\section*{Miscut criterion for pit-free terraces in ammonium fluoride}

A vicinal surface that etches by step flow renews each terrace after a finite time. A pit can reach a given terrace site during that time alone, so a larger miscut, which narrows the terraces, leaves a smaller pitted fraction. The six problems below turn this into a formula for the pitted fraction and a smallest admissible miscut.

\subsection*{Model and conventions}

\begin{itemize}
\item The surface is a staircase of flat terraces of equal width $L$, separated by straight parallel steps of height $h$, one atomic layer each. The miscut $\alpha$ is the angle between the mean surface and the terrace plane. Widths and areas are measured in the terrace plane.
\item Etching moves each step uphill at the same constant speed $v$. The uphill border of a terrace is its \emph{exposing step}, whose retreat uncovers the terrace. The downhill border is its \emph{consuming step}, whose retreat removes the terrace.
\item Pits nucleate on a terrace as a Poisson process in space and time, with rate $J$ per area and time. A pit is one layer deep and circular, and its radius grows from zero at constant speed $u<v$.
\item Pit floors nucleate no further pits, and pits do not change the motion of the straight steps. A site is removed by whichever front reaches it first, a pit rim or the consuming step.
\item The pitted fraction $\theta$ is the expected share of the area between the two straight steps that pits have removed.
\item The quantities $h$, $v$, $u$ and $J$ do not depend on $\alpha$.
\end{itemize}

\subsection*{Problem 1: How long does a terrace site live?}

Express $L$ through the miscut. Find the age of a site at distance $x$ behind the exposing step, where age means the time since the site was uncovered. How are the ages distributed over the terrace?

\paragraph{Solution.}
Along the staircase the surface rises by $h$ over each width $L$, so
\begin{equation}
\tan\alpha=\frac{h}{L},\qquad L=\frac{h}{\tan\alpha}.
\end{equation}
The exposing step passed the site and has since moved on by $x$ at speed $v$. The age is therefore
\begin{equation}
a=\frac{x}{v},\qquad 0\le a\le T,\qquad T=\frac{L}{v}.
\end{equation}
Equal intervals of $x$ hold equal areas, and $a$ is proportional to $x$. The ages are thus uniformly distributed between $0$ and the lifetime $T$, and the terrace mean of any function $g$ of age is
\begin{equation}
\langle g\rangle=\frac1T\int_0^T g(a)\,da .
\end{equation}

\subsection*{Problem 2: Pits on a surface uncovered all at once}

As a preliminary case, let an unbounded flat surface be uncovered everywhere at the same moment. Find the expected number $N_0(a)$ of pits that cover a chosen point $P$ at age $a$, counting overlapping pits separately.

\paragraph{Solution.}
A pit that nucleated a time $s$ ago has radius $us$. It covers $P$ if its centre lies within $us$ of $P$, which is an area $\pi u^2s^2$. The expected number of such nucleations between $s$ and $s+ds$ is $J\pi u^2s^2\,ds$. Nucleation began when the surface was uncovered, so $s$ runs from $0$ to $a$:
\begin{equation}
N_0(a)=\pi J u^2\int_0^a s^2\,ds=\frac{\pi J u^2a^3}{3}.
\end{equation}
One power of $a$ comes from the time available for nucleation and two come from the area of the pits.

\subsection*{Problem 3: Pits behind a moving step}

On the staircase the sites are uncovered one after another. Find the expected number $N(a)$ of pits that cover a point $P$ of age $a$ there.

\paragraph{Solution.}
Put the origin at $P$, with $x'$ pointing uphill and $y'$ along the steps, and let $s$ be time counted backwards from the observation. A nucleation at $(x',y',s)$ covers $P$ if
\begin{equation}
x'^2+y'^2\le u^2s^2 .
\end{equation}
At observation the exposing step is at $x'=va$. A time $s$ earlier it was at $v(a-s)$, so the nucleation site was already uncovered if
\begin{equation}
x'\le v(a-s).
\end{equation}

The site must also not have been consumed by then. The consuming step was at $v(a-s)-L$. Since $va\le L$ and $u<v$, each site that satisfies the covering condition obeys
\begin{equation}
x'\ge -us\ge -vs\ge v(a-s)-L ,
\end{equation}
and the consuming step adds no restriction. Nor can a pit rim catch the exposing step, because it starts behind that step and is slower.

The number sought is $J$ times the volume of the cone $x'^2+y'^2\le u^2s^2$ cut off by the oblique plane $x'=v(a-s)$. Write
\begin{equation}
x'=us\rho\cos\varphi,\quad y'=us\rho\sin\varphi,\quad 0\le\rho\le1,\quad \beta=\frac uv .
\end{equation}
The volume element is $u^2s^2\rho\,d\rho\,d\varphi\,ds$, and the condition for an uncovered site becomes $s\le a/(1+\beta\rho\cos\varphi)$. The integral over $s$ gives
\begin{equation}
N(a)=\frac{Ju^2a^3}{3}\int_0^1\!\rho\,d\rho\int_0^{2\pi}\frac{d\varphi}{(1+\beta\rho\cos\varphi)^3}.
\end{equation}

For the angular integral, start from the standard form, valid for $c>|k|$,
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{c+k\cos\varphi}=\frac{2\pi}{\sqrt{c^2-k^2}} .
\end{equation}
Differentiating twice with respect to $c$, dividing by $2$ and setting $c=1$ gives
\begin{equation}
\int_0^{2\pi}\frac{d\varphi}{(1+k\cos\varphi)^3}=\frac{\pi(2+k^2)}{(1-k^2)^{5/2}} .
\end{equation}
With $k=\beta\rho$ and $w=\rho^2$, the remaining integral is
\begin{equation}
\frac{\pi}{2}\int_0^1\frac{2+\beta^2w}{(1-\beta^2w)^{5/2}}\,dw
=\pi\left[\frac{w}{(1-\beta^2w)^{3/2}}\right]_0^1
=\frac{\pi}{(1-\beta^2)^{3/2}} .
\end{equation}
The antiderivative is confirmed by differentiation:
\begin{equation}
\frac{d}{dw}\frac{w}{(1-\beta^2w)^{3/2}}=\frac{1+\beta^2w/2}{(1-\beta^2w)^{5/2}} .
\end{equation}
Hence
\begin{equation}
N(a)=\frac{\pi Ju^2a^3}{3\,(1-u^2/v^2)^{3/2}} .
\end{equation}
For $u/v\to0$ this returns $N_0(a)$. For finite $u/v$ it is larger: pits that started downhill of $P$ before $P$ was uncovered can still reach it, and they outweigh the missing pits from uphill sites that were uncovered later than $P$.

\subsection*{Problem 4: From expected pits to pitted fraction}

Find the mean pitted fraction $\theta$ of the terrace. Show that at low coverage it reduces to the terrace mean of $N(a)$, and bound the error of this reduction.

\paragraph{Solution.}
Extend the Poisson process formally to sites that pits have already removed. Such a fictitious pit covers no new area. Its centre lies inside a real pit, both rims advance at $u$, and by the triangle inequality the fictitious pit stays inside the real one. The number of pits covering $P$, fictitious ones included, is then Poisson distributed with mean $N(a)$. The point is intact if this number is zero, which has probability $e^{-N(a)}$, so
\begin{equation}
\theta=\frac1T\int_0^T\left(1-e^{-N(a)}\right)da .
\end{equation}

Replacing $1-e^{-N}$ by $N$ gives the low-coverage result
\begin{equation}
\theta_1=\frac1T\int_0^TN(a)\,da=\frac{\pi Ju^2T^3}{12\,(1-u^2/v^2)^{3/2}} .
\end{equation}
With $T=L/v$ this becomes
\begin{equation}
\boxed{\;\theta_1=\frac{\pi Ju^2L^3}{12\,(v^2-u^2)^{3/2}}\;}
\qquad\longrightarrow\qquad
\frac{\pi Ju^2L^3}{12\,v^3}\quad\text{for }u\ll v .
\end{equation}

For the error, use $N-N^2/2\le1-e^{-N}\le N$, which holds for $N\ge0$. Since $N$ grows as $a^3$ and has mean $\theta_1$, it can be written as $N=4\theta_1(a/T)^3$. The mean of $N^2/2$ is then $8\theta_1^2/7$, and
\begin{equation}
\theta_1-\frac{8}{7}\theta_1^2\le\theta\le\theta_1 .
\end{equation}
Low coverage therefore means $\theta_1\ll1$. The value $\theta_1$ is an upper bound at any coverage, so a surface that passes a test on $\theta_1$ also passes it on $\theta$.

\subsection*{Problem 5: The miscut criterion}

Write $\theta_1$ as a function of $\alpha$ and find its scaling at small miscut. Let a terrace count as pit-free when its pitted fraction is at most a tolerance $\theta_*$. Which miscut ensures this?

\paragraph{Solution.}
Insert $L=h/\tan\alpha$ and collect the factors that do not depend on the miscut:
\begin{equation}
\theta_1(\alpha)=\frac{\kappa}{\tan^3\alpha},\qquad
\kappa=\frac{\pi Ju^2h^3}{12\,(v^2-u^2)^{3/2}} .
\end{equation}
The number $\kappa$ is dimensionless. The local exponent of the power law is
\begin{equation}
\frac{d\ln\theta_1}{d\ln\alpha}=-\frac{3\alpha}{\sin\alpha\cos\alpha}=-\frac{6\alpha}{\sin2\alpha}\;\longrightarrow\;-3\quad\text{for }\alpha\to0 ,
\end{equation}
with $\alpha$ in radians. Hence $\theta_1\simeq\kappa\,\alpha^{-3}$ at small miscut.

The pitted fraction $\theta$ itself follows this law as long as $\theta_1\ll1$ too. Both conditions together define the window
\begin{equation}
\kappa^{1/3}\ll\alpha\ll1 .
\end{equation}
Below it $\theta_1$ grows without limit, while $\theta$ stays below $1$.

The demand $\theta_1\le\theta_*$ gives the criterion
\begin{equation}
\boxed{\;\alpha\ge\alpha_{\min},\qquad
\tan\alpha_{\min}=\left(\frac{\kappa}{\theta_*}\right)^{1/3}
=\frac{h}{\sqrt{v^2-u^2}}\left(\frac{\pi Ju^2}{12\,\theta_*}\right)^{1/3}\;}
\end{equation}
Because $\theta\le\theta_1$, this condition is sufficient for $\theta\le\theta_*$. The cube root makes the criterion tolerant of errors in $J$: an eightfold nucleation rate doubles $\tan\alpha_{\min}$.

\subsection*{Problem 6: Si(111) with a miscut of 0.5 degrees in 40\% $\mathrm{NH_4F}$}

Apply the criterion to a model of this surface with a tolerance $\theta_*=1\%$. The assumed parameters are a step height $h=0.31$ nm, a step speed $v=0.5$ nm/s, a radial pit speed $u=0.1$ nm/s and a nucleation rate $J=1\ \mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$. The composition of the etchant enters through $v$, $u$ and $J$. Are the terraces pit-free in the sense of Problem 5, what is the smallest admissible miscut, and how large may $J$ become at the given miscut?

\paragraph{Solution.}
The terrace width and lifetime are
\begin{equation}
L=\frac{h}{\tan\alpha}=35.5\ \mathrm{nm},\qquad
T=\frac Lv=71.0\ \mathrm{s}.
\end{equation}
The speed ratio is $u/v=0.200$, so the moving step raises the pitted fraction by the factor
\begin{equation}
\left(1-\frac{u^2}{v^2}\right)^{-3/2}=1.06
\end{equation}
over the form for $u\ll v$. The low-coverage formula then gives
\begin{equation}
\theta_1=0.0998\,\%,
\end{equation}
which is below the tolerance. The model terraces are pit-free in the defined sense.

The smallest admissible miscut is
\begin{equation}
\alpha_{\min}=\arctan\left(\frac{\kappa}{\theta_*}\right)^{1/3}=0.232^\circ .
\end{equation}
The given miscut lies above it. At the given miscut the local exponent is $-3.00015$, so the small-angle law applies there.

Since $\theta_1$ is proportional to $J$, the rate at which the criterion is just met at the given miscut is
\begin{equation}
J_{\max}=J\,\frac{\theta_*}{\theta_1}=10.0\ \mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}.
\end{equation}

The same parameters at other miscuts give the following values, with $\theta$ from the full integral of Problem 4.

\begin{center}
\begin{tabular}{cccc}
\hline
$\alpha$ (degrees) & $L$ (nm) & $\theta_1$ (\%) & $\theta$ (\%)\\
\hline
0.5 & 35.5 & 0.0998 & 0.0997\\
0.3 & 59.2 & 0.462 & 0.460\\
0.2 & 88.8 & 1.56 & 1.53\\
0.1 & 178 & 12.5 & 10.9\\
\hline
\end{tabular}
\end{center}

The surface at 0.3 degrees still meets the tolerance. The one at 0.2 degrees misses it, also when the full integral is used. In the last row $\theta$ has dropped visibly below $\theta_1$ because pits overlap.

Is the low-coverage formula still accurate at the miscut where it reaches the tolerance? The plot shows $\theta_1$ and $\theta$ against $\alpha$ for fixed $h=0.31$ nm, $v=0.5$ nm/s, $u=0.1$ nm/s and $J=1\ \mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$. At $\alpha_{\min}=0.232^\circ$ the two curves still nearly coincide, and only at smaller miscuts does $\theta$ bend away below the steep line of $\theta_1$.

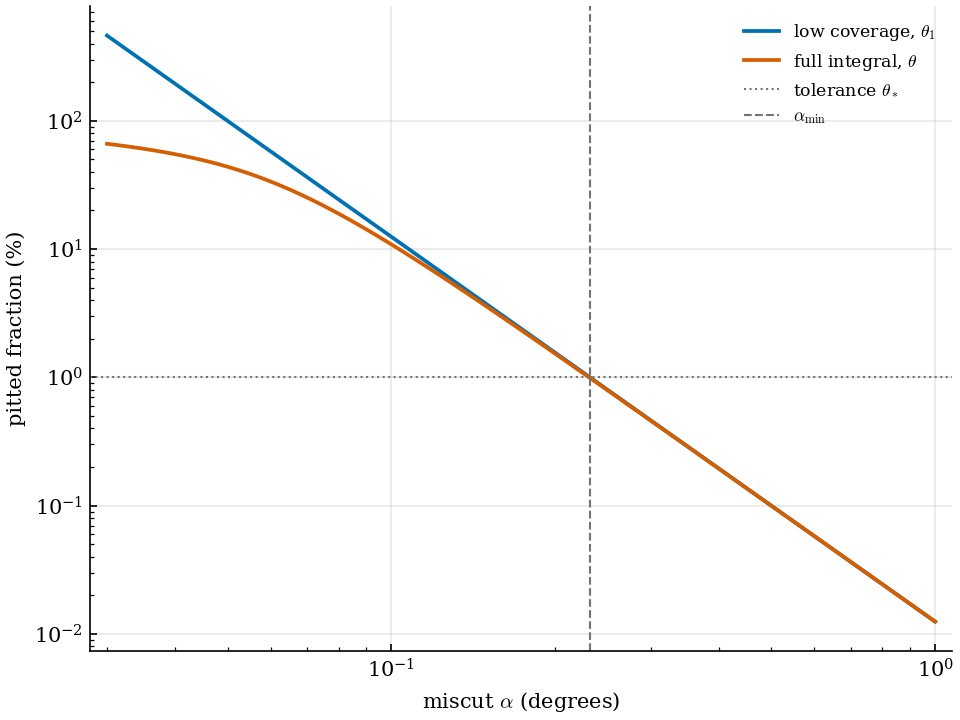

These percentages and angles belong to the model with its assumed $h$, $v$, $u$ and $J$. For another set of parameters, compute $\kappa$ first, then $\alpha_{\min}$ from the chosen tolerance.